\section*{Distance laws for a molecule above a two-dimensional layer}

I want the attraction between a small molecule and a single layer at large height $z$. The electrons of the layer decide the power: an insulating sheet, a gapless Dirac sheet and a two-dimensional metal give three different laws. I derive all three from one formula, then put numbers into the insulating case for CH$_4$ above monolayer MoS$_2$.

\subsection*{Premises and conventions}

I use Gaussian units, so a molecular polarizability is a volume and a polarizability per area is a length. The premises are:
\begin{itemize}
\item The molecule is a point with isotropic polarizability $\alpha(\omega)$ and static value $\alpha_0=\alpha(0)$. It sits at height $z$ above the mid-plane $z=0$ of the layer, without charge overlap.
\item The layer is translationally invariant, isotropic in its plane and mirror symmetric in that plane. Both partners respond linearly and are in their ground states.
\item The interaction is nonretarded: the travel time $2z/c$ of light to the layer and back is set to zero. ``Large $z$'' means the limit $z\to\infty$ taken within this theory.
\end{itemize}

The layer enters through a reflection factor $g$. Sources above it produce near $z=0$ an external potential $\phi\,e^{i\mathbf q\cdot\boldsymbol\rho+qz}$. The layer answers, for $z>0$, with $-g(q,\omega)\,\phi\,e^{i\mathbf q\cdot\boldsymbol\rho-qz}$. A perfect conductor has $g=1$.

\subsection*{Step 1: the energy in terms of $g$}

A dipole $\mathbf p$ at the molecule feels its own reflected field $\mathsf T\mathbf p$. Free oscillation requires $\mathbf p=\alpha\mathsf T\mathbf p$, so the coupled modes are the zeros of $D(\omega)=\det(1-\alpha\mathsf T)$, and the uncoupled modes are its poles. The difference of the zero-point sums $\sum\hbar\omega/2$ follows from the argument principle, with the contour turned onto the imaginary axis and one integration by parts:
\begin{equation}
V=\frac{\hbar}{2\pi}\int_0^\infty du\,\ln\det\bigl[1-\alpha(iu)\mathsf T(iu)\bigr]
\simeq-\frac{\hbar}{2\pi}\int_0^\infty du\,\alpha(iu)\,\mathrm{Tr}\,\mathsf T(iu).
\end{equation}
In the cases below $\mathsf T$ is at most of order $z^{-3}$. The second-order term is then at most of order $z^{-6}$ and cannot affect the leading laws.

For $\mathsf T$ I expand the Coulomb potential of a unit charge at $\mathbf r'$ in plane waves,
\begin{equation}
\frac1{|\mathbf r-\mathbf r'|}=\int\frac{d^2q}{(2\pi)^2}\,\frac{2\pi}{q}\,
e^{i\mathbf q\cdot(\boldsymbol\rho-\boldsymbol\rho')-q|z-z'|},
\end{equation}
and reflect each wave:
\begin{equation}
G(\mathbf r,\mathbf r')=-\int\frac{d^2q}{(2\pi)^2}\,\frac{2\pi}{q}\,g\,
e^{i\mathbf q\cdot(\boldsymbol\rho-\boldsymbol\rho')-q(z+z')}.
\end{equation}
A dipole produces the potential $p_j\partial'_jG$, so $T_{ij}=-\partial_i\partial'_jG$. The in-plane derivatives give a factor $(iq_x)(-iq_x)+(iq_y)(-iq_y)=q^2$ under the integral, and the normal ones give $(-q)(-q)=q^2$. Hence
\begin{equation}
\mathrm{Tr}\,\mathsf T=2\int_0^\infty dq\,q^2e^{-2qz}g,
\end{equation}
\begin{equation}
V(z)=-\frac{\hbar}{\pi}\int_0^\infty du\,\alpha(iu)\int_0^\infty dq\,q^2e^{-2qz}\,g(q,iu).
\label{master}
\end{equation}

The exponential restricts $q$ to the order of $1/z$, so large heights probe small $q$. If $\int du\,\alpha g$ behaves as $q^s$ there, the remaining integral is
\begin{equation}
\int_0^\infty dq\,q^{2+s}e^{-2qz}=\frac{\Gamma(3+s)}{(2z)^{3+s}},
\label{power}
\end{equation}
and the energy falls as $z^{-3-s}$. My task is to find the small-$q$ behaviour in each case.

\subsection*{Step 2: reflection by a sheet}

Let the in-plane polarization per area be $\alpha_\parallel$ times the total in-plane field. A total potential amplitude $\phi_t$ in the sheet gives the polarization $-i\mathbf q\,\alpha_\parallel\phi_t$ and therefore the charge density $\sigma=-q^2\alpha_\parallel\phi_t$. This charge creates the potential $(2\pi/q)\sigma=-2\pi q\alpha_\parallel\phi_t$. Adding the external part, I get $\phi_t=\phi/(1+2\pi q\alpha_\parallel)$, so the in-plane contribution to $g$ is
\begin{equation}
g_\parallel=\frac{x}{1+x},\qquad x=2\pi q\,\alpha_\parallel(q,iu).
\label{gpar}
\end{equation}

The normal response contributes as well. I define $\alpha_\perp$ as the normal dipole per area divided by the \emph{external} normal field. That field is $-q\phi$ at the sheet, so the dipole density is $-\alpha_\perp q\phi$. A dipole layer of density $P_z$ has the potential $2\pi P_z e^{-qz}$ on its upper side, which gives $g_\perp=2\pi q\alpha_\perp$ to first order in $q$. Mirror symmetry keeps the two responses uncoupled, so $g=g_\parallel+g_\perp$.

\subsection*{Step 3: insulating sheet}

In an insulator with a gap, $\alpha_\parallel(iu)$ and $\alpha_\perp(iu)$ stay finite as $q\to0$, and I use their values at $q=0$. Then $g\to2\pi q(\alpha_\parallel+\alpha_\perp)$, which is $s=1$. With $\int_0^\infty q^3e^{-2qz}dq=3/(8z^4)$, equation (\ref{master}) becomes
\begin{equation}
V\to-\frac{C_4}{z^4},\qquad
C_4=\frac{3\hbar}{4}\int_0^\infty du\,\alpha(iu)\,\alpha_{2D}(iu),\qquad
\alpha_{2D}=\alpha_\parallel+\alpha_\perp .
\label{c4}
\end{equation}

With $g_\perp$ kept to first order in $q$ and both polarizabilities at their $q=0$ values, the denominator in (\ref{gpar}) changes the energy by a bounded amount. Since $0\le x-x/(1+x)\le x^2$ and $\int_0^\infty q^4e^{-2qz}dq=3/(4z^5)$,
\begin{equation}
0\le V+\frac{C_4}{z^4}\le\frac{3\pi\hbar}{z^5}\int_0^\infty du\,\alpha\,\alpha_\parallel^2 .
\end{equation}
To this order in $g_\perp$, in-plane screening makes the attraction weaker than the $z^{-4}$ law.

I check the prefactor by summing pairs. Take $n$ independent units per area, each with isotropic polarizability $\beta$, so that $\alpha_\parallel=\alpha_\perp=n\beta$. The London energy of one pair is $-C_6/R^6$ with $C_6=(3\hbar/\pi)\int_0^\infty\alpha\beta\,du$. Summing over the plane,
\begin{equation}
-nC_6\int_0^\infty\frac{2\pi\rho\,d\rho}{(\rho^2+z^2)^3}=-\frac{\pi nC_6}{2z^4}
=-\frac{3\hbar n}{2z^4}\int_0^\infty du\,\alpha\beta ,
\end{equation}
which is (\ref{c4}) with $\alpha_{2D}=2n\beta$. Leaving out $\alpha_\perp$ would lose half of this sum.

\subsection*{Step 4: undoped graphene}

I model undoped graphene by independent electrons in cones $\pm\hbar vk$, four times degenerate by spin and valley, with the lower cone full. The electrons respond to the total potential, and $g_\perp$ is left out. Let $P(q,iu)$ be the density response per unit potential energy, with reversed sign. The induced charge density is then $-e^2P\phi_t$, so $\alpha_\parallel=e^2P/q^2$.

A transition takes an electron from $\mathbf k$ in the lower cone to $\mathbf k'=\mathbf k+\mathbf q$ in the upper one. Its energy is $E=\hbar v(k+k')$, and the squared overlap is $(1-\cos\theta)/2$, with $\theta$ the angle between $\mathbf k$ and $\mathbf k'$. Perturbation theory gives
\begin{equation}
P=4\int\frac{d^2k}{(2\pi)^2}\,\frac{1-\cos\theta}{2}\,\frac{2E}{E^2+\hbar^2u^2}.
\end{equation}
Elliptic coordinates with foci at $\mathbf k=0$ and $\mathbf k=-\mathbf q$ make this elementary:
\begin{equation}
k=\tfrac q2(\cosh\mu-\cos\nu),\quad k'=\tfrac q2(\cosh\mu+\cos\nu),\quad d^2k=kk'\,d\mu\,d\nu .
\end{equation}
The cosine rule $q^2=k^2+k'^2-2kk'\cos\theta$ gives $(1-\cos\theta)/2=q^2\sin^2\nu/(4kk')$. The factor $kk'$ cancels, the $\nu$ integral gives $\pi$, and $\sinh\mu$ serves as the last variable:
\begin{equation}
P=\frac{q^2}{2\pi\hbar}\int_0^\infty\frac{vq\cosh\mu\,d\mu}{v^2q^2\cosh^2\mu+u^2}
=\frac{q^2}{4\hbar\sqrt{u^2+v^2q^2}} .
\end{equation}
With (\ref{gpar}) the reflection factor is
\begin{equation}
g=\frac{a\,vq}{\sqrt{u^2+v^2q^2}+a\,vq},\qquad a=\frac{\pi e^2}{2\hbar v}.
\end{equation}

For the molecule I now take one oscillator, $\alpha(iu)=\alpha_0\omega_0^2/(\omega_0^2+u^2)$. Writing $w=vq$, I split
\begin{equation}
\frac1{\sqrt{u^2+w^2}+aw}=\frac1{\sqrt{u^2+w^2}}-\frac{aw}{\sqrt{u^2+w^2}\,(\sqrt{u^2+w^2}+aw)} .
\end{equation}
The first term gives, for $w<\omega_0$,
\begin{equation}
\int_0^\infty\frac{\omega_0^2\,du}{(\omega_0^2+u^2)\sqrt{u^2+w^2}}
=\frac{\operatorname{arcosh}(\omega_0/w)}{\sqrt{1-w^2/\omega_0^2}}\to\ln\frac{2\omega_0}{w}.
\end{equation}
The second converges at $u$ of order $w$, where $\alpha\to\alpha_0$. The substitution $u=w\sinh\theta$ turns it into
\begin{equation}
K(a)=\int_0^\infty\frac{a\,d\theta}{\cosh\theta+a}=\frac{a\,\operatorname{arcosh}a}{\sqrt{a^2-1}}\qquad(a>1).
\end{equation}
So as $q\to0$,
\begin{equation}
\int_0^\infty du\,\alpha g\to\frac{\pi e^2\alpha_0}{2\hbar}\,q\left[\ln\frac{2\omega_0}{vq}-K\right].
\end{equation}
This is $s=1$ with a logarithm. Differentiating (\ref{power}) with respect to $s$ at $s=1$ supplies
\begin{equation}
\int_0^\infty dq\,q^3e^{-2qz}\ln q=\frac3{8z^4}\left[\frac{11}6-\gamma-\ln2z\right],
\end{equation}
where $\gamma$ is Euler's constant. Insertion into (\ref{master}) gives
\begin{equation}
V\to-\frac3{16}\,\alpha_0e^2\,\frac{\ln(z/z_0)}{z^4},\qquad
z_0=\frac{v}{4\omega_0}\,e^{K(a)+11/6-\gamma}.
\end{equation}
The cone velocity and the screening strength $a$ enter through $z_0$, while the prefactor of the logarithm is free of both.

\subsection*{Step 5: two-dimensional metal}

Here the premise is a collisionless local response: $n$ carriers per area with mass $m$ follow the total in-plane field freely. Newton's equation at frequency $iu$ gives $\alpha_\parallel=ne^2/(mu^2)$. Equation (\ref{gpar}) then becomes
\begin{equation}
g=\frac{\omega_q^2}{u^2+\omega_q^2},\qquad \omega_q^2=\frac{2\pi ne^2}{m}\,q .
\end{equation}
At real frequency this has a pole at the plasmon $\omega_q\propto\sqrt q$. I leave out $g_\perp$, since it is linear in $q$ and adds a $z^{-4}$ term. For the same molecular oscillator,
\begin{equation}
\int_0^\infty du\,\alpha g=\frac{\pi\alpha_0}2\,\frac{\omega_0\omega_q}{\omega_0+\omega_q}
\to\frac{\pi\alpha_0}2\,\omega_q .
\end{equation}
This is $s=1/2$. With $\Gamma(7/2)=15\sqrt\pi/8$,
\begin{equation}
V\to-\frac{15\sqrt{2\pi}}{2^8}\,\hbar\alpha_0\sqrt{\frac{2\pi ne^2}{m}}\;\frac1{z^{7/2}} .
\end{equation}

Comparing the laws as $z\to\infty$: the metal's attraction falls slowest, the Dirac sheet's next, and the insulator's fastest.

\subsection*{Step 6: CH$_4$ above monolayer MoS$_2$}

I treat the monolayer as an insulating sheet and obtain its polarizabilities from the bulk crystal, on the premise that a layer responds alike in the stack and alone. In a stack of spacing $d$, a uniform in-plane field is common to all layers, so $\varepsilon_\parallel=1+4\pi\alpha_\parallel/d$. For a uniform normal field, the dipole layers make no field outside themselves, so each layer responds to the displacement field and $1/\varepsilon_\perp=1-4\pi\alpha_\perp/d$. Therefore
\begin{equation}
\alpha_\parallel(0)=\frac{d(\varepsilon_\parallel-1)}{4\pi},\qquad
\alpha_\perp(0)=\frac{d(1-1/\varepsilon_\perp)}{4\pi}.
\end{equation}

The compiled lattice constant of 2H-MoS$_2$ along the layer normal is 12.294 \AA\ (arXiv:1605.07067). The cell holds two layers, so $d=6.147$ \AA. The compiled high-frequency dielectric constant parallel to that axis is $\varepsilon_\perp=6.25$ (Pike 2018). I use it as the static limit of the electronic response and leave out ionic motion. The other inputs are assumed model parameters: $\varepsilon_\parallel=15$, $\alpha_0=2.5$ \AA$^3$ and $\hbar\omega_0=15$ eV for the molecule, and one common oscillator energy $\hbar\omega_s=8$ eV for both sheet responses, with $\alpha_{\parallel,\perp}(iu)=\alpha_{\parallel,\perp}(0)\,\omega_s^2/(\omega_s^2+u^2)$.

These give $\alpha_\parallel(0)=6.85$ \AA\ and $\alpha_\perp(0)=0.411$ \AA. The frequency integral in (\ref{c4}) is elementary:
\begin{equation}
C_4=\frac{3\pi}8\,\alpha_0\,\alpha_{2D}(0)\,\frac{\hbar\omega_0\omega_s}{\omega_0+\omega_s}
=112\ \mathrm{eV\,\AA^4}.
\end{equation}

To see where the law applies, I keep the denominator of $g_\parallel$. With $\ell=2\pi\alpha_\parallel(0)=43.0$ \AA\ and $y=qz$, the $u$ integral in (\ref{master}) can still be done:
\begin{equation}
V=-\frac{C_4}{z^4}\,\frac{\alpha_\parallel(0)B+\alpha_\perp(0)}{\alpha_{2D}(0)},
\end{equation}
\begin{equation}
B=\frac83\int_0^\infty dy\,\frac{y^3e^{-2y}\,(\omega_0+\omega_s)}{S\,(\omega_0+\omega_sS)},\qquad
S=\sqrt{1+\ell y/z}.
\end{equation}
The table compares this sheet energy with the pure power law. Its last column is the phase $\eta=2z\omega_s/c$, which the nonretarded premise requires to be small.

\begin{center}
\begin{tabular}{cccc}
$z$ (nm) & $-V$ ($\mu$eV) & $C_4/z^4$ ($\mu$eV) & $\eta$\\
3 & 61.5 & 138 & 0.243\\
5 & 9.82 & 17.8 & 0.405\\
10 & 0.768 & 1.12 & 0.811
\end{tabular}
\end{center}

Between the first and last rows, the sheet energy falls with a mean power of 3.64, below 4, because in-plane screening weakens the attraction more at the smaller height.

The power law also needs $x$ to be small. The weight $q^3e^{-2qz}$ has mean wavenumber $2/z$, so the static measure is $\bar x=2\ell/z$. In the product
\begin{equation}
\bar x\,\eta=\frac{4\ell\omega_s}{c}=0.698
\end{equation}
the height cancels. At every height, at least one of the two numbers is therefore 0.835 or more. In this model no height makes both small: $C_4$ is the coefficient of the nonretarded limit, and at heights where $\eta$ is small the energy has to be taken from the formula with $B$.

The ratio $-Vz^4/C_4$ of the nonretarded sheet energy to the pure power law is plotted against height, with $\alpha_\parallel(0)=6.85$ \AA, $\alpha_\perp(0)=0.411$ \AA, $\hbar\omega_0=15$ eV and $\hbar\omega_s=8$ eV held fixed. It rises towards 1 but is still clearly below it at $z=12.3$ nm, where $\eta=1$. The curve comes close to the power law only far to the right of this mark, where the nonretarded premise no longer holds.

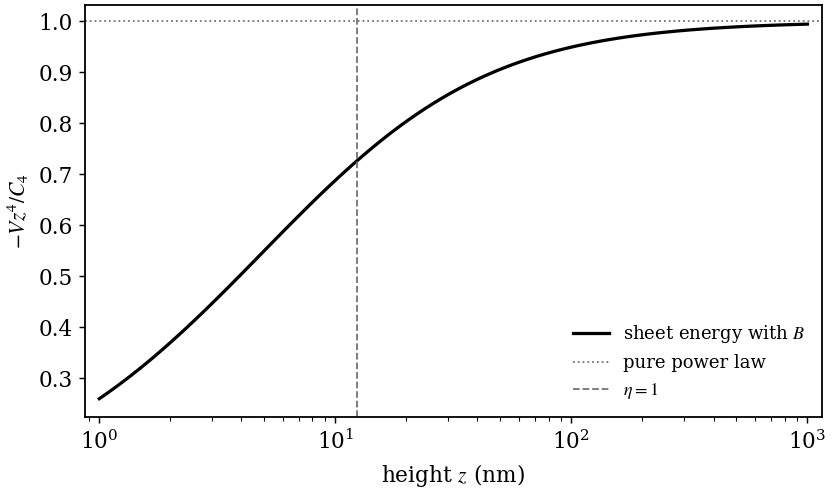

